# Bound dimers in the second virial coefficient

## Premises and result

The pressure $p$ of a dilute gas at temperature $T$ follows the virial expansion

$$\beta p=\rho+B\rho^2+O(\rho^3),\qquad \beta=1/kT,$$

where $k$ is Boltzmann's constant and $\rho$ is the number density of all molecules, paired or not. We derive the part of the second virial coefficient $B$ that comes from bound pairs and evaluate it for a model of nitrogen process gas. There, a molecule is one N₂ unit and a dimer is a pair of them.

Three premises hold throughout:

1. The molecules are identical, have mass $m$, and interact through an additive, spherical pair potential $u(r)$ that is independent of their internal states.
2. The potential has a repulsive core and a single well of depth $\varepsilon$, and it tends to zero faster than $r^{-3}$.
3. The gas is homogeneous, in equilibrium, and dilute enough for the expansion to be stopped at $\rho^2$.

With reduced mass $m_r=m/2$ and relative momentum $\mathbf q$, the energy of a pair in its centre-of-mass frame is

$$E=\frac{q^2}{2m_r}+u(r).$$

The **Hill criterion** defines a pair as bound when $E<0$. An isolated pair of this kind cannot separate, because infinite separation requires $E\ge0$. The result to be derived is

$$B_b=-2\pi\int_{u<0}e^{-\beta u}\,P\!\left(\tfrac32,-\beta u\right)r^2\,dr,\tag{1}$$

with the regularized incomplete gamma function

$$P\!\left(\tfrac32,x\right)=\operatorname{erf}\sqrt x-2\sqrt{x/\pi}\;e^{-x}.\tag{2}$$

To leading order in density, the dimer density $\rho_d$ gives the dimer fraction

$$f_d\equiv\rho_d/\rho=-B_b\,\rho.\tag{3}$$

This counts dimers per molecule, so the fraction of molecules that belong to dimers is $2f_d$.

In both derivations $\mu$ is the chemical potential of a molecule, $\zeta$ its internal partition function, and $\Lambda_M=(2\pi\hbar^2\beta/M)^{1/2}$ the thermal wavelength for mass $M$.

## Route 1: cluster expansion with a cut in momentum space

### Step 1. Obtain the whole coefficient

Define the activity $z=\zeta e^{\beta\mu}/\Lambda_m^3$. The classical grand partition function in a volume $V$ is

$$\Xi=1+zV+\frac{z^2}{2!}\iint e^{-\beta u(r_{12})}\,d^3r_1\,d^3r_2+\dots$$

Taking the logarithm subtracts $z^2V^2/2$ from the pair term. For large $V$, the relation $\beta pV=\ln\Xi$ gives

$$\beta p=z+bz^2+\dots,\qquad b=\frac12\int\left(e^{-\beta u}-1\right)d^3r.$$

The density is $\rho=z\,\partial(\beta p)/\partial z=z+2bz^2+\dots$, which inverts to $z=\rho-2b\rho^2+\dots$ Substitution gives $\beta p=\rho-b\rho^2+\dots$, so

$$B=-2\pi\int_0^\infty\left(e^{-\beta u}-1\right)r^2\,dr.\tag{4}$$

### Step 2. Restore the momenta

The Hill criterion involves $\mathbf q$, which has been integrated out of (4). We restore it with the normalized Maxwell distribution $\phi(q)=(\beta/2\pi m_r)^{3/2}e^{-\beta q^2/2m_r}$:

$$B=-\frac12\iint\phi(q)\left(e^{-\beta u}-1\right)d^3q\,d^3r.$$

The term $-1$ represents a noninteracting pair. Such a pair has no negative-energy states, so we assign this term wholly to the unbound part. The bound part is the interacting term restricted to negative energy:

$$B_b=-\frac12\iint_{E<0}\phi(q)\,e^{-\beta u}\,d^3q\,d^3r.\tag{5}$$

### Step 3. Integrate at fixed separation

Where $u\ge0$, no momentum satisfies $E<0$. Where $u<0$, put $x=-\beta u$ and $t=\beta q^2/2m_r$, so that the criterion reads $t<x$. Since $4\pi q^2\phi\,dq=(2/\sqrt\pi)\,t^{1/2}e^{-t}dt$, the bound share of the Maxwell distribution is

$$\frac{2}{\sqrt\pi}\int_0^x t^{1/2}e^{-t}dt=-2\sqrt{\frac x\pi}\,e^{-x}+\frac1{\sqrt\pi}\int_0^x t^{-1/2}e^{-t}dt,$$

by integration by parts. The substitution $t=s^2$ turns the last term into $\operatorname{erf}\sqrt x$, which gives (2). Thus $P$ is the probability that two molecules at separation $r$ move too slowly to escape each other. Inserting it in (5) with $d^3r=4\pi r^2dr$ gives (1).

### Step 4. Count the dimers

Multiply the statistical weight of each configuration by a marker $\eta$ for every bound pair it contains. The mean number of bound pairs is then $\partial\ln\Xi/\partial\eta$ at $\eta=1$. At order $z^2$, the marked part of $\ln\Xi$ is $-\eta B_bz^2V$. Hence $\rho_d=-B_bz^2$, and $z=\rho$ at leading order gives (3).

## Route 2: chemical equilibrium and level counting

### Step 1. Apply the law of mass action

Treat the gas as an ideal mixture of monomers, of density $\rho_1$, and dimers, of density $\rho_d$. A dimer has mass $m_d$, twice that of a molecule. In equilibrium its chemical potential is $2\mu$, so

$$\rho_1=\frac{\zeta e^{\beta\mu}}{\Lambda_m^3},\qquad \rho_d=\frac{\zeta^2Z_d\,e^{2\beta\mu}}{\Lambda_{m_d}^3}.$$

Here $Z_d$ is the partition function for rotation and vibration of the two partners about each other, summed over levels with $E<0$. The equilibrium constant is

$$K=\frac{\rho_d}{\rho_1^2}=\frac{\Lambda_m^6}{\Lambda_{m_d}^3}\,Z_d=\Lambda_{m_r}^3Z_d.\tag{6}$$

Molecule conservation, $\rho=\rho_1+2\rho_d$, gives $\rho_d=K\rho^2+O(\rho^3)$. Each association removes one independent particle, so

$$\beta p=\rho_1+\rho_d=\rho-K\rho^2+O(\rho^3).$$

Association therefore contributes $B_b=-K$, and (3) follows.

### Step 2. Count the levels

A dimer with rotational quantum number $l$ has $2l+1$ orientations and semiclassical angular momentum $L=\hbar(l+\tfrac12)$. With $\lambda=L^2/2m_r$, its radial motion takes place in the effective potential

$$U_\lambda(r)=u(r)+\lambda/r^2.$$

The Bohr–Sommerfeld rule fixes the vibrational quantum number $v$:

$$v+\tfrac12=\frac{\sqrt{2m_r}}{\pi\hbar}\int\left[E-U_\lambda\right]_+^{1/2}dr,$$

where $[a]_+$ equals $a$ for positive $a$ and zero otherwise.

Now treat both quantum numbers as continuous. The right side then counts the vibrational levels below $E$, and $(2l+1)\,dl=2m_r\,d\lambda/\hbar^2$. The number of states below $E$ is

$$N(E)=\frac{(2m_r)^{3/2}}{\pi\hbar^3}\int dr\int_0^\infty d\lambda\,\left[E-u-\lambda/r^2\right]_+^{1/2}.\tag{7}$$

The inner integral equals $\tfrac23r^2[E-u]_+^{3/2}$, so

$$N(E)=\frac{2(2m_r)^{3/2}}{3\pi\hbar^3}\int r^2\left[E-u\right]_+^{3/2}dr.\tag{8}$$

### Step 3. Form the partition function

Identical partners give the dimer a symmetry number of two, so $Z_d=\tfrac12\int_{-\varepsilon}^0e^{-\beta E}N'(E)\,dE$. In (6) the mass and $\hbar$ cancel, leaving

$$K=4\sqrt\pi\,\beta^{3/2}\int_{-\varepsilon}^0dE\,e^{-\beta E}\int r^2\left[E-u\right]_+^{1/2}dr.\tag{9}$$

Write $D=-E$ for the binding energy and $w=-u$ for the local depth, and expand $e^{\beta D}$ in powers of $D$. Every term is positive, so sums and integrals may be interchanged. Each power gives an Euler beta integral:

$$\int_0^wD^n(w-D)^{1/2}dD=\frac{n!\,\Gamma(\frac32)}{\Gamma(n+\frac52)}\,w^{n+3/2}.$$

With $\Gamma(\tfrac32)=\sqrt\pi/2$, equation (9) becomes

$$K=2\pi\int_{u<0}S(-\beta u)\,r^2dr,\qquad S(x)=\sum_{n=0}^\infty\frac{x^{n+3/2}}{\Gamma(n+\frac52)}.\tag{10}$$

### Step 4. Sum the series

Differentiation turns each term of $S$ into the preceding one, and the first term into $2\sqrt{x/\pi}$. Therefore

$$S'=S+2\sqrt{x/\pi},\qquad S(0)=0.$$

This linear initial-value problem has a unique solution, which substitution confirms to be

$$S(x)=e^x\operatorname{erf}\sqrt x-2\sqrt{x/\pi}=e^xP\!\left(\tfrac32,x\right).$$

Setting $B_b=-K$ in (10) reproduces (1).

## What each route assumes

Both routes use the three opening premises and the Hill criterion. Their further assumptions differ:

| Item | Route 1 | Route 2 |
|---|---|---|
| Description | One species, with pairs labelled by energy | Two species in chemical equilibrium |
| Relative motion | Classical, with Maxwell momenta | Bohr–Sommerfeld levels treated as a continuum |
| Origin of the factor $\tfrac12$ | The $2!$ in the pair term | The symmetry number |
| Diluteness | Expansion stopped at $z^2$ | Ideal mixture with $K\rho\ll1$ |
| Interactions of unbound molecules | Retained, giving all of $B$ | Omitted, giving $B_b$ alone |

The routes agree because (8) equals the phase-space volume with energy below $E$, divided by $(2\pi\hbar)^3$. That volume is $\int4\pi r^2\cdot\tfrac{4\pi}{3}q_{\max}^3\,dr$, with $q_{\max}^2=2m_r[E-u]_+$. The continuum of Route 2 is thus equivalent to the classical mechanics of Route 1, and their agreement does not test that premise. Equation (6) precedes the continuum step, so it also accepts a sum over discrete levels.

The Hill criterion is a definition. A different dividing surface would move weight between the bound and unbound parts while leaving (4), and hence the pressure, unchanged.

## Temperature dependence

The first term of (10) gives the high-temperature form

$$B_\infty=-\frac{8\sqrt\pi}{3}\,\beta^{3/2}\int_{u<0}(-u)^{3/2}r^2dr.$$

Because $\Gamma(n+\tfrac52)\ge n!\,\Gamma(\tfrac52)$, the series $S(x)$ lies between its first term and $e^x$ times that term. With $x\le\beta\varepsilon$, this gives

$$1\le B_b/B_\infty\le e^{\beta\varepsilon}.$$

For $kT\gg\varepsilon$, the dimer fraction therefore falls as $T^{-3/2}$ **at fixed density**. At fixed pressure, $\rho=p/kT$ to leading order, and the fraction falls as $T^{-5/2}$.

For explicit values, take the Lennard-Jones potential

$$u=4\varepsilon(y^2-y),\qquad y=(\sigma/r)^6,$$

which is negative for $r>\sigma$. Since $r^2\,|dr|=\tfrac16\sigma^3y^{-3/2}dy$, each term of (10) contains

$$\int_0^1y^n(1-y)^{n+3/2}dy=\frac{n!\,\Gamma(n+\frac52)}{\Gamma(2n+\frac72)}.$$

The bound part becomes

$$B_b=-\frac{\pi\sigma^3}{3}\sum_{n=0}^\infty\frac{n!\,(4\beta\varepsilon)^{n+3/2}}{\Gamma(2n+\frac72)}.\tag{11}$$

## Metastable pairs

A pair with $E>0$ can be trapped classically behind the centrifugal barrier of $U_\lambda$. These metastable pairs lie outside the Hill criterion and need their own term.

A stationary point of $U_\lambda$ satisfies $\lambda=r^3u'(r)/2$. For the Lennard-Jones potential this gives

$$\lambda=12\varepsilon\sigma^2y^{2/3}(1-2y),\qquad U_\lambda=4\varepsilon y(2-5y).$$

The barrier top is the outer stationary point, with $0<y<1/5$, and both expressions increase over this interval. At $y=1/5$ the barrier merges with the well, at energy $4\varepsilon/5$.

Each energy $0<E<4\varepsilon/5$ thus equals the barrier height for one value $\lambda_E$, with the top at radius $r_E$. A pair of that energy is trapped when $\lambda>\lambda_E$ and $r<r_E$. Differentiate the integrand of (7) with respect to $E$ and integrate over this region. The $\lambda$ integral gives $r^2[E-u-\lambda_E/r^2]_+^{1/2}$, and the weighting used in (9) yields

$$B_m=-4\sqrt\pi\,\beta^{3/2}\int_0^{4\varepsilon/5}dE\,e^{-\beta E}\int_0^{r_E}r^2\left[E-u-\frac{\lambda_E}{r^2}\right]_+^{1/2}dr.\tag{12}$$

The full coefficient is $B=B_b+B_m+B_f$, which defines the free-pair remainder $B_f$. The number of metastable pairs per molecule is $-B_m\rho$.

## Model nitrogen at 80 K and 1 bar

Represent nitrogen by Lennard-Jones molecules of mass 28 amu, with the assumed parameters $\varepsilon/k$ = 100 K and $\sigma$ = 0.37 nm. All the values below belong to this model. Virial coefficients are multiplied by Avogadro's number to give molar units.

The reduced temperature is $kT/\varepsilon$ = 0.80, and the leading-order density is $p/kT$ = 9.05 × 10¹⁹ cm⁻³. By (8), the dimer has $N(0)/2$ = 1300 states of relative motion below the dissociation threshold. Equations (11), (12) and (4) divide the virial coefficient as follows:

| Part | Value (cm³/mol) | Share of $B$ (%) |
|---|---|---|
| Bound, $B_b$ | -153.9 | 64.5 |
| Metastable, $B_m$ | -61.8 | 25.9 |
| Free, $B_f$ | -22.8 | 9.6 |

The total is $B$ = -238.6 cm³/mol, so the pressure lies 3.6 % below that of an ideal gas of the same density. The dimer fraction is $f_d$ = 2.3 %, which places 4.6 % of the molecules in bound dimers. Counting metastable pairs as well raises the number of pairs per molecule to 3.2 %.

Warming the model gas at the same pressure gives:

| $T$ (K) | $B$ (cm³/mol) | $B_b$ (cm³/mol) | $B_b/B_\infty$ | $f_d$ (%) |
|---|---|---|---|---|
| 80 | −239 | −154 | 1.43 | 2.31 |
| 150 | −76.7 | −50.1 | 1.20 | 0.402 |
| 300 | −7.36 | −16.2 | 1.09 | 0.0648 |
| 600 | 20.6 | −5.46 | 1.04 | 0.0109 |

Doubling the temperature from 300 K to 600 K lowers $f_d$ by a factor of 5.91, compared with the limiting value $2^{5/2}$ = 5.66.

Using $-B\rho$ in place of (3) would overestimate the bound-dimer fraction at 80 K by a factor of 1.55. At 600 K it would give a negative fraction, because $B$ is positive there while $B_b$ remains negative.

Temperature runs from 80 K to 600 K in the plot of $B$, $B_b$ and $B_\infty$ for the model gas, with $\varepsilon/k$ = 100 K and $\sigma$ = 0.37 nm held fixed. The whole coefficient lies below its bound part in the cold gas, then crosses it and changes sign on warming. The bound part stays negative throughout and approaches $B_\infty$ from below.

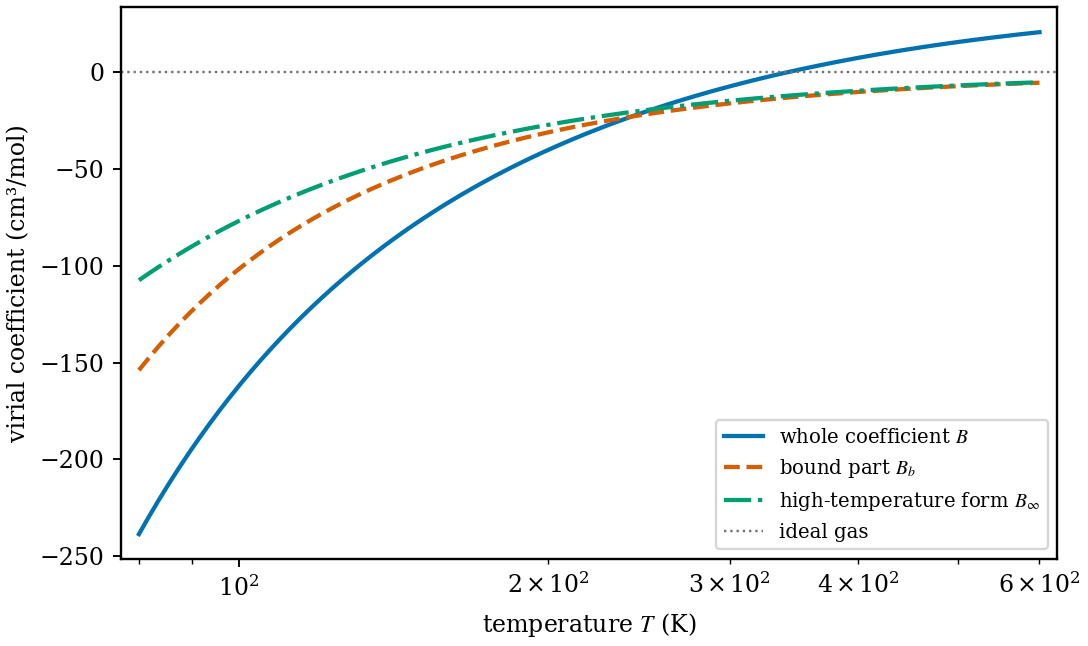

